THRESHOLD OF AN OHMIC p-GaN GATE: COMMENTS ON EACH STEP

The stack and the statement

The layers are gate metal, p-GaN, an AlGaN barrier of thickness t, and GaN. The coordinate z runs from the gate into the GaN, with the barrier between z = 0 and z = t. F is the electric field component along +z, q > 0 is the elementary charge, ε is the permittivity of the barrier and ε_G that of GaN. Polarisation puts a sheet charge +σ at z = t and −σ at z = 0, with σ > 0. The gate voltage V_G is measured from the source, whose Fermi level is the zero of electron energy. E_g is the gap of GaN, and δ_p = E_F − E_v is taken in neutral p-GaN.

Threshold is the gate voltage at which the conduction band edge of the GaN at z = t meets the source Fermi level while the channel is still empty. The statement to be proved is

V_th = (E_g − δ_p)/q − σt/ε.

FIRST DERIVATION: FIELDS AND BAND EDGES

Comment 1, on "the two polarisation charges are opposite"

Let P_b and P_G be the field-independent polarisations of barrier and GaN along +z. The bound charge at an interface is the polarisation above it minus the polarisation below it, where "above" means nearer the gate. This gives P_b − P_G = σ at z = t and P_G − P_b = −σ at z = 0. The charges are opposite because the same P_G stands on both sides of the barrier, which requires equal composition and strain in the two GaN layers.

Comment 2, on "the field in the barrier is σ/ε"

The empty GaN below the barrier holds no charge, so its field is uniform. No field enters from far below, so this uniform field is zero. Gauss's law at z = t then reads

0 − εF_b = σ, so F_b = −σ/ε.

The field points towards the gate. At z = 0 the same law reads

εF_b − ε_G F_p = −σ, so F_p = 0,

where F_p is the field on the p-GaN side of that interface.

Comment 3, on "hence the p-GaN is at flat band"

Zero field at one plane does not by itself exclude band bending elsewhere. The missing step is the first integral of Poisson's equation. Let ψ be the potential measured from neutral p-GaN, and u = qψ/(kT). With Boltzmann statistics the hole density is p e^(−u), where p is its neutral value. Acceptors of density N_A and level E_A above the valence band, with degeneracy factor 4, have the ionised density N_A/(1 + r e^(−u)), where

r = p/p₁, p₁ = (N_v/4) e^(−E_A/kT),

and N_v is the effective density of valence states. Neutrality at u = 0 gives N_A = p(1 + r). Minority electrons are left out. Multiplying ε_G ψ″ = −ρ by ψ′ and integrating from the neutral region, where ψ and ψ′ vanish, gives

ε_G F²/2 = kT p g(u),
g(u) = ∫₀ᵘ [(1 + r)/(1 + r e^(−v)) − e^(−v)] dv
= e^(−u) − 1 + (1 + r) ln[(eᵘ + r)/(1 + r)].

The integrand increases with v and vanishes at v = 0. Therefore g(u) > 0 for every u ≠ 0. Since F_p = 0, the interface has u = 0. Starting from zero potential and zero field there, Poisson's equation has the solution ψ = 0 throughout the region between the barrier and the neutral p-GaN. This is flat band.

Comment 4, on "the band offsets cancel"

An ohmic gate puts the hole Fermi level of the p-GaN at −qV_G. Its conduction band edge therefore lies at −qV_G + E_g − δ_p, and by flat band it keeps this value up to z = 0. Four steps lead from there to the channel:

• at z = 0 the edge rises by the offset ΔE_top;
• inside the barrier its slope is dE_c/dz = qF_b = −qσ/ε;
• across the thickness t it therefore falls by qσt/ε;
• at z = t it falls by the offset ΔE_bot.

The channel edge is

E_c(t⁺) = −qV_G + E_g − δ_p + ΔE_top − ΔE_bot − qσt/ε.

Both interfaces join the same two materials, and their offsets are taken as equal. They cancel. Setting E_c(t⁺) = 0 gives

V_th = (E_g − δ_p)/q − σt/ε.

The gap that appears is that of GaN, since the path begins and ends in GaN. The gap of the barrier has dropped out.

Comment 5, on "flat band at threshold"

Comments 2 and 3 use an empty channel and no particular value of V_G. The p-GaN is thus flat at every gate voltage for which the channel is empty. Over that range the channel edge falls by q times the rise of V_G.

Comment 6, on "the acceptor density enters through δ_p"

Flat band removes any depletion charge from the balance, so N_A has no other way into the formula. Its effect follows from δ_p = kT ln(N_v/p) and N_A = p(1 + p/p₁), whose positive solution is

p = (p₁/2)[√(1 + 4N_A/p₁) − 1].

Differentiation at fixed temperature gives

dV_th/d(ln N_A) = (kT/q)(1 + r)/(1 + 2r).

The last fraction lies between 1/2 and 1. A tenfold rise of N_A therefore lifts V_th by an amount between (kT/2q) ln 10 and (kT/q) ln 10.

SECOND DERIVATION: FREE ENERGY OF CHARGE TRANSFER

Comment 7, on what is minimised

Now let the channel hold n electrons per area and the p-GaN n extra holes per area. To reach this state, the voltage source moves n electrons per area from the gate terminal to the source terminal and does the work qV_G n. The equilibrium n ≥ 0 minimises the free energy of the stack minus this work:

Ω(n) = (E_g − δ_p)n + (σ − qn)²t/(2ε) + K(n) + H(n) − qV_G n.

The first term is the cost of taking electrons from the Fermi level of neutral p-GaN and placing them at the conduction band edge of uncharged GaN, both energies being counted from the local electrostatic potential. No electron ends in the barrier, so no barrier band edge enters.

The second term is the field energy of the barrier. The sheets bounding it carry net charges −(σ − qn) and +(σ − qn), the extra holes lying above it and the electrons below it. For a fixed polarisation P_b the displacement is D = εF + P_b, and the work density F dD equals d(εF²/2). The stored energy per area is therefore εF²t/2 with |F| = |σ − qn|/ε.

K(n) collects the kinetic energy of the channel electrons and the field energy in the GaN below the barrier. H(n) is the least excess free energy of the p-GaN, its field energy included, beyond the linear term already counted. Both vanish at n = 0.

Comment 8, on why the hole layer does not shift the threshold

H(n) ≥ 0, because neutral p-GaN minimises the free energy at its given Fermi level and field energy is not negative. An upper bound follows from a trial state. Spread the n extra holes evenly over a slab of fixed thickness L next to the barrier and leave the acceptor occupation unchanged. The field grows linearly from 0 to qn/ε_G, which stores q²n²L/(6ε_G). With w = n/(pL), the excess free energy of the ideal hole gas is

kT pL[(1 + w) ln(1 + w) − w] ≤ kT n²/(2pL).

The inequality holds because the bracket has the derivative ln(1 + w) ≤ w and vanishes at w = 0. Hence

0 ≤ H(n) ≤ q²n²L/(6ε_G) + kT n²/(2pL),

and H(n)/n → 0 as n → 0.

Comment 9, on why quantum confinement does not shift it either

Electrons of effective mass m fill the lowest states on the GaN side. Their kinetic energy and the field energy are not negative, so K(n) ≥ 0. As a trial state take the wave function √(2/a) sin(πs/a), with s = z − t between 0 and a. It vanishes at the barrier, whatever the offset. Its confinement energy is π²ħ²/(2ma²) per electron. Filling a spin-degenerate two-dimensional band adds πħ²n²/(2m) per area. The field in the GaN does not exceed qn/ε_G, so

0 ≤ K(n) ≤ π²ħ²n/(2ma²) + πħ²n²/(2m) + q²n²a/(2ε_G).

Choose a = (ℓ/n)^(1/3) with a fixed length ℓ. After division by n, the first and third terms vary as n^(2/3) and the second as n. Hence K(n)/n → 0 as n → 0.

Comment 10, on the onset

Subtracting Ω(0) and expanding the square gives

Ω(n) − Ω(0) = n[E_g − δ_p − qσt/ε − qV_G] + q²n²t/(2ε) + K(n) + H(n).

If the bracket is zero or positive, every n > 0 raises Ω and the channel stays empty. If the bracket is negative, a sufficiently small n > 0 lowers Ω, because all remaining terms vanish faster than n. Electrons therefore enter when V_G exceeds

V_th = (E_g − δ_p)/q − σt/ε.

This is the same threshold, found without following a band edge through the barrier.

WHAT EACH ROUTE ASSUMES

Comment 11, on the shared premises

Both routes take layers uniform in the plane, abrupt interfaces, linear dielectrics and field-independent polarisations. The barrier and the buffer contain no fixed or trapped charge, and the field far below the barrier is zero. The two GaN layers have equal composition and strain. The gate contact is ohmic, and neutral p-GaN separates it from the barrier. No current crosses the barrier, so each side has one Fermi level.

Comment 12, on the first route

This route assumes that hole and acceptor occupations follow the local potential with Boltzmann statistics. It also assumes equal offsets; unequal ones would add (ΔE_top − ΔE_bot)/q to V_th. Equal magnitudes of the polarisation charges are needed as well. With −σ′ at the top interface, Gauss's law gives ε_G F_p = σ′ − σ, and the first integral in Comment 3 then ties a band bending to the doping.

Comment 13, on the second route

This route assumes a mean-field energy, an ideal hole gas, and channel electrons that occupy the lowest states on the GaN side without thermal excitation. It does not prove that the offsets cancel from nothing: counting both GaN band edges from the local electrostatic potential presumes that the interface dipoles leave no net potential step across the barrier. That premise replaces the equal offsets of the first route.

A BARRIER THAT STAYS NORMALLY-ON

Comment 14, on the sign of V_th

Take a model barrier of Al0.23Ga0.77N with t = 18 nm at 300 K. The assumed parameters are E_g = 3.4 eV, σ/q = 1.1 × 10¹³ cm⁻², ε/ε₀ = 9.5, N_A = 3 × 10¹⁹ cm⁻³, N_v = 2 × 10¹⁹ cm⁻³ and E_A = 0.17 eV. The formulas of Comment 6 give p = 4.54 × 10¹⁷ cm⁻³ and δ_p = 0.0979 eV. The two parts of the threshold are

(E_g − δ_p)/q = 3.30 V,
σt/ε = 3.77 V,

and their difference is V_th = −0.469 V. The model transistor is normally-on.

Comment 15, on whether more acceptors would help

A tenfold N_A lifts V_th by 29.9 mV in this model. For any doping with δ_p ≥ 0 the threshold cannot exceed E_g/q − σt/ε = −0.371 V, which is still negative. Within this range of δ_p, doping cannot turn the model device off at zero gate voltage. At fixed σ and the original N_A, the threshold changes sign at

t₀ = ε(E_g − δ_p)/(qσ) = 15.8 nm,

and a thinner barrier is normally-off.

Thinning the barrier from 18 nm to t₀ lifts the threshold far more than a tenfold N_A does, as the plot of V_th against t shows for σ/q = 1.1 × 10¹³ cm⁻² and T = 300 K. At 18 nm the lines for the original N_A, the tenfold N_A and the limit δ_p = 0 all lie below zero. The line for the original N_A crosses zero at t₀ = 15.8 nm.

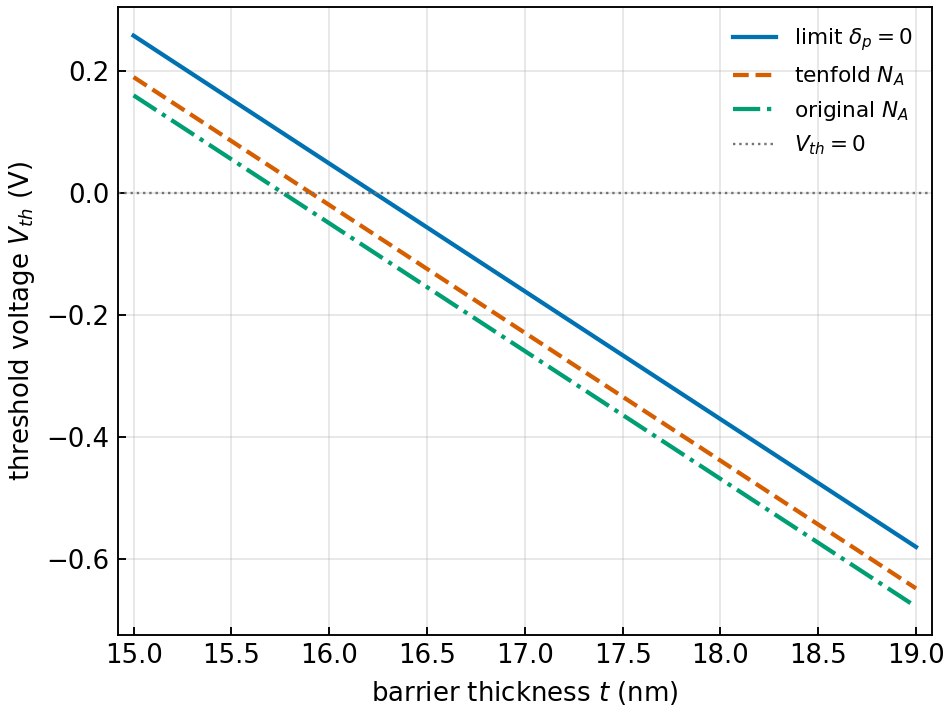

Comment 16, on the electrons present at zero gate voltage

For n > 0, Gauss's law gives F_b = −(σ − qn)/ε and a field qn/ε_G at the p-GaN side of the top interface. This field raises the electron energy towards the barrier by some b ≥ 0. In the channel the Fermi level lies η ≥ 0 above the band edge at z = t. The path of Comment 4 now yields

q²nt/ε = q(V_G − V_th) − b − η.

At V_G = 0 this bounds the density by n ≤ −εV_th/(qt) = 1.37 × 10¹² cm⁻². By Comment 10 the density is greater than zero, since V_th is negative.